THRESHOLD VOLTAGE OF A SCHOTTKY-GATE HEMT WITH A POLAR BARRIER

1. RESULT

A polar barrier layer of thickness d and permittivity ε lies between a metal gate and GaN. The barrier/GaN interface carries the net polarisation charge σ per area, and the barrier contains ionised donors of uniform density N. Under the premises of section 3 the threshold voltage is

V_T = φ_B − ΔE_c/q − σd/ε − qNd²/(2ε).   (1)

For an undoped barrier, N = 0 and the last term vanishes.

If the channel electrons are treated as a charge sheet at the interface, with their states at the band edge, their density per area is

n = ε(V_G − V_T)/(qd) for V_G ≥ V_T, and n = 0 for V_G < V_T.   (2)

Equation (1) is proved twice: by following the conduction-band edge from gate to channel, and by minimising an energy with respect to the channel density. The second proof also gives equation (2).

2. SYMBOLS AND CONVENTIONS

The coordinate x runs from the gate at x = 0 to the barrier/GaN interface at x = d. GaN occupies x > d. The elementary charge q is positive, so an electron has charge −q.

V_G is the voltage of the gate relative to the channel. With E_F the Fermi level of the channel and E_M that of the gate metal, E_M = E_F − qV_G.

φ_B is the Schottky barrier height expressed as a voltage: qφ_B is the conduction-band edge of the barrier at the gate minus E_M.

ΔE_c is the conduction-band edge of the barrier minus that of GaN at their interface. It is an energy and is positive when the barrier edge is higher.

σ is a charge per area, and σ/q is the corresponding number per area. If P_b and P_G are the x-components of the permanent polarisation in the barrier and in GaN, then σ = P_b − P_G. A positive σ attracts electrons to the interface.

E(x) is the electric field along +x, and D(x) = εE(x) is the displacement without the permanent polarisation. The permanent polarisation enters through its bound charge.

Threshold is the gate voltage at which the GaN conduction-band edge at the interface coincides with E_F.

3. PREMISES

(a) All quantities depend on x alone, and ε is uniform in the barrier.
(b) σ does not depend on the field. All donors are ionised, and the barrier contains no other charge.
(c) GaN contains no buffer charge, and D = 0 immediately below the channel.
(d) φ_B and ΔE_c do not depend on V_G.
(e) The electron charge in the channel is zero at threshold.
(f) No current flows through the barrier, so gate and channel each have their own Fermi level.

Bound polarisation charge at the gate plane x = 0 lies outside the region 0 < x ≤ d. The proofs need the charge between a point in the barrier and the GaN, so this gate-plane charge does not enter D(x). Its effect on the contact is contained in φ_B.

4. FIRST PROOF: FOLLOWING THE BAND EDGE

Step 1, the displacement. Apply Gauss's law to a slab whose left face is at x in the barrier and whose right face is just inside GaN. The displacement at the right face is zero by premise (c). At threshold the enclosed charge per area is σ from the interface and qN(d − x) from the donors. Hence

0 − D(x) = σ + qN(d − x),

D(x) = −σ − qN(d − x).   (3)

For positive σ the field points towards the gate. Equation (3) satisfies dD/dx = qN inside the barrier, and it gives D = −σ just before the interface, as the jump from −σ to zero requires.

Step 2, the potential. Let ψ be the electrostatic potential, with E = −dψ/dx. Integration across the barrier gives

ψ(d) − ψ(0) = −∫₀ᵈ E dx = (1/ε) ∫₀ᵈ [σ + qN(d − x)] dx.

The first part of the integral is σd. In the second, ∫₀ᵈ (d − x) dx = d²/2. Therefore

ψ(d) − ψ(0) = σd/ε + qNd²/(2ε).   (4)

Step 3, the energies. Start at the Fermi level E_M of the gate. The barrier band edge at x = 0 is higher by qφ_B. Between the gate and the interface the edge changes by −q[ψ(d) − ψ(0)]. On entering GaN it falls by ΔE_c. The GaN edge at the interface is therefore

E_c,GaN = E_M + qφ_B − q[ψ(d) − ψ(0)] − ΔE_c.

Insert E_M = E_F − qV_G and equation (4):

E_c,GaN − E_F = q[φ_B − ΔE_c/q − σd/ε − qNd²/(2ε) − V_G].   (5)

Step 4, the threshold. By definition the left side of equation (5) is zero at V_G = V_T. The bracket must then vanish, which gives equation (1).

With the channel empty, equation (5) also reads E_c,GaN − E_F = q(V_T − V_G). Below threshold the GaN edge lies above the channel Fermi level, and a rising gate voltage lowers it.

5. SECOND PROOF: MINIMISING THE ENERGY

This proof asks whether the energy falls when electrons are transferred from the gate to the channel at fixed V_G. It does not construct the band-edge profile.

Step 1, the states compared. Let the channel hold n electrons per area in a sheet at x = d. Each comes from the gate by way of the external circuit, so the whole device stays neutral. The charge to the right of a point x in the barrier is σ − qn + qN(d − x). Since D = 0 below the sheet, D(x) is the negative of this charge.

Step 2, the field energy. At fixed permanent polarisation, the work per volume for a change of field is E d(εE), which integrates to εE²/2 = D²/(2ε). The field energy per area is thus

U(n) = (1/(2ε)) ∫₀ᵈ [σ − qn + qN(d − x)]² dx.

Expanding the square and integrating gives

U(n) = (1/(2ε)) [(σ − qn)²d + (σ − qn)qNd² + q²N²d³/3].

Subtract the value at n = 0. The term with N² cancels, and

U(n) − U(0) = −(qn/ε)(σd + qNd²/2) + q²n²d/(2ε).   (6)

The term linear in n is the energy gained by bringing electrons towards the fixed positive charge. The quadratic term is the energy of the transferred charge in its own field.

Step 3, the contact energies. Apart from the field energy, taking an electron from the gate Fermi level into the conduction band of the barrier costs qφ_B. Its passage into GaN releases ΔE_c. The material part of the transfer energy is therefore n(qφ_B − ΔE_c). Energy is a function of state, so this sum also holds for electrons that travel through the external circuit.

Step 4, the voltage source. The source moves each electron from the gate terminal to the channel terminal and supplies the work qV_G. The energy of device and source together changes by

Ω(n) = U(n) − U(0) + n(qφ_B − ΔE_c − qV_G).   (7)

Step 5, the minimum. Insert equation (6) into equation (7) and collect the terms linear in n:

Ω(n) = −qn[V_G − φ_B + ΔE_c/q + σd/ε + qNd²/(2ε)] + q²n²d/(2ε).

The coefficient of n² is positive, so Ω is convex. Its slope at n = 0 is

dΩ/dn = q[φ_B − ΔE_c/q − σd/ε − qNd²/(2ε) − V_G].

If this slope is positive or zero, the minimum for n ≥ 0 lies at n = 0. If it is negative, transfer lowers the energy and the channel fills. The boundary is the voltage at which the slope vanishes, which is equation (1).

Written with V_T, the energy is Ω(n) = −qn(V_G − V_T) + q²n²d/(2ε). Above threshold, dΩ/dn = 0 gives equation (2).

6. WHAT EACH ROUTE ASSUMES

Both routes use Gauss's law and premises (a) to (d) and (f); the band-edge route also uses (e). They differ in what they require of the electrons and of the energy.

The band-edge route evaluates the device at the single condition of an empty channel. It needs the alignment of two Fermi levels, the field integral and the band offset. It needs no expression for the energy of a filled channel and no position for electrons above threshold. Its link with the onset of filling is the definition of threshold: the band edge meets the Fermi level while the electron charge is set to zero.

The energy route considers filled channels too. It assumes that the dielectric response is linear and lossless, that the donor and polarisation charges stay fixed during the transfer, and that the source holds V_G constant. It places the electrons in a sheet at x = d, gives them the energy of the band edge and includes no thermal entropy. The definition of threshold then follows from the sign of an energy slope.

The last group of assumptions can be relaxed in one respect. Let the electrons fill, at absolute zero, a two-dimensional subband that starts at the band edge and has the constant density of states g per area and energy. Filling it costs the additional energy n²/(2g). The slope of this term is zero at n = 0, so V_T is unchanged. Above threshold the minimum moves to

n = q(V_G − V_T)/(q²d/ε + 1/g),

which replaces equation (2).

The definition of threshold and premise (c) can be changed in the band-edge route. If threshold is instead defined by a Fermi level that lies δ above the GaN edge, and the electron charge is still neglected, the left side of equation (5) equals −δ, and the threshold voltage becomes V_T + δ/q. If fixed buffer charge produces a displacement D_b on the GaN side of the interface, D_b is added to the right side of equation (3), and the threshold voltage becomes V_T + D_b d/ε. For negative buffer charge of magnitude Q_B per area above a field-free depth, Gauss's law gives D_b = Q_B, so the threshold voltage rises.

7. CONSEQUENCES

Weight of a charge. A fixed sheet of charge Q per area at distance s from the gate adds −Q to D for 0 < x < s and nothing for s < x < d. By the integral of step 2 in section 4 it changes the threshold voltage by −Qs/ε. The interface charge has s = d and contributes −σd/ε. The donors are sheets of charge qN ds, and ∫₀ᵈ s ds = d²/2 produces the factor 1/2 in equation (1).

Trapping. Electrons trapped with density n_t per area at distance s have Q = −qn_t. With φ_B unchanged, they shift the threshold voltage by

ΔV_T = +qn_t s/ε.   (8)

The shift is proportional to the distance of the trapped charge from the gate.

Thickness. With the other parameters fixed,

dV_T/dd = −(σ + qNd)/ε.

By equation (3) this is the field in the barrier at the gate, evaluated at threshold. For σ > 0 and N ≥ 0, V_T falls as the barrier becomes thicker. Define Φ = φ_B − ΔE_c/q and let Φ be positive. Setting V_T = 0 gives a quadratic equation for d, whose positive root is

d_c = 2εΦ/[σ + √(σ² + 2εqNΦ)].   (9)

A barrier thinner than d_c has a positive threshold voltage, and a thicker one has a negative threshold voltage. For N = 0 the root reduces to d_c = εΦ/σ.

Density at zero gate voltage. For d ≥ d_c, equations (1) and (2) give

n(V_G = 0) = σ/q + Nd/2 − εΦ/(qd).   (10)

In an undoped barrier with Φ > 0, this density lies below σ/q and approaches it as d grows.

8. NUMERICAL MODEL

The model has a nickel gate, an undoped AlGaN barrier with aluminium fraction 0.25 and thickness 20 nm, and GaN below. The following parameters are assumed: relative permittivity of the barrier 10, Schottky barrier φ_B = 1.2 V, band offset ΔE_c = 0.35 eV, and polarisation sheet density σ/q = 1.2 × 10¹³ cm⁻². The results belong to this model.

The contributions to equation (1) are:

Schottky barrier: +1.2 V
Band offset: −0.350 V
Interface polarisation: −4.34 V
Donors: 0 V
Threshold voltage: −3.49 V

The polarisation term exceeds Φ, so the threshold voltage is negative and the channel is filled at zero gate voltage. Equation (10) gives a density of 9.65 × 10¹² cm⁻².

The same parameters with other thicknesses give:

d = 10 nm: V_T = −1.32 V
d = 30 nm: V_T = −5.66 V

Each additional nanometre lowers V_T by 0.217 V. The threshold voltage vanishes at d_c = 3.91 nm.

Now let the barrier of thickness 20 nm contain an assumed donor density N = 2 × 10¹⁸ cm⁻³. The donor term is −0.724 V, and the threshold voltage becomes −4.22 V. Equation (9) then gives d_c = 3.79 nm, which is smaller than the undoped value.

The plot below shows V_T against the barrier thickness for the undoped barrier and for N = 2 × 10¹⁸ cm⁻³, with φ_B, ΔE_c, σ and ε held at the values of the model. The two curves cross zero at nearly the same thickness and separate as d grows, because the donor term increases as d² while the polarisation term is linear in d.

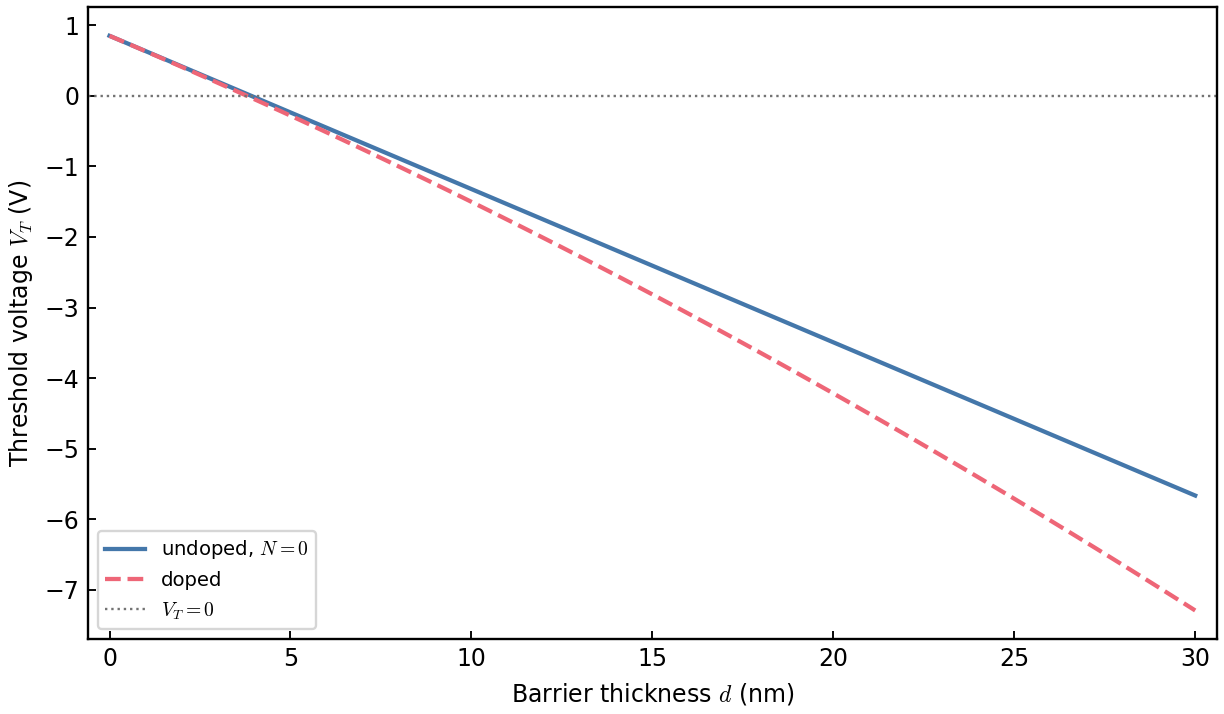

Finally, return to the undoped barrier and let an assumed density n_t = 10¹² cm⁻² of electrons be trapped at an assumed distance of 10 nm from the gate. Equation (8) gives a shift of +0.181 V, so the threshold voltage moves to −3.31 V.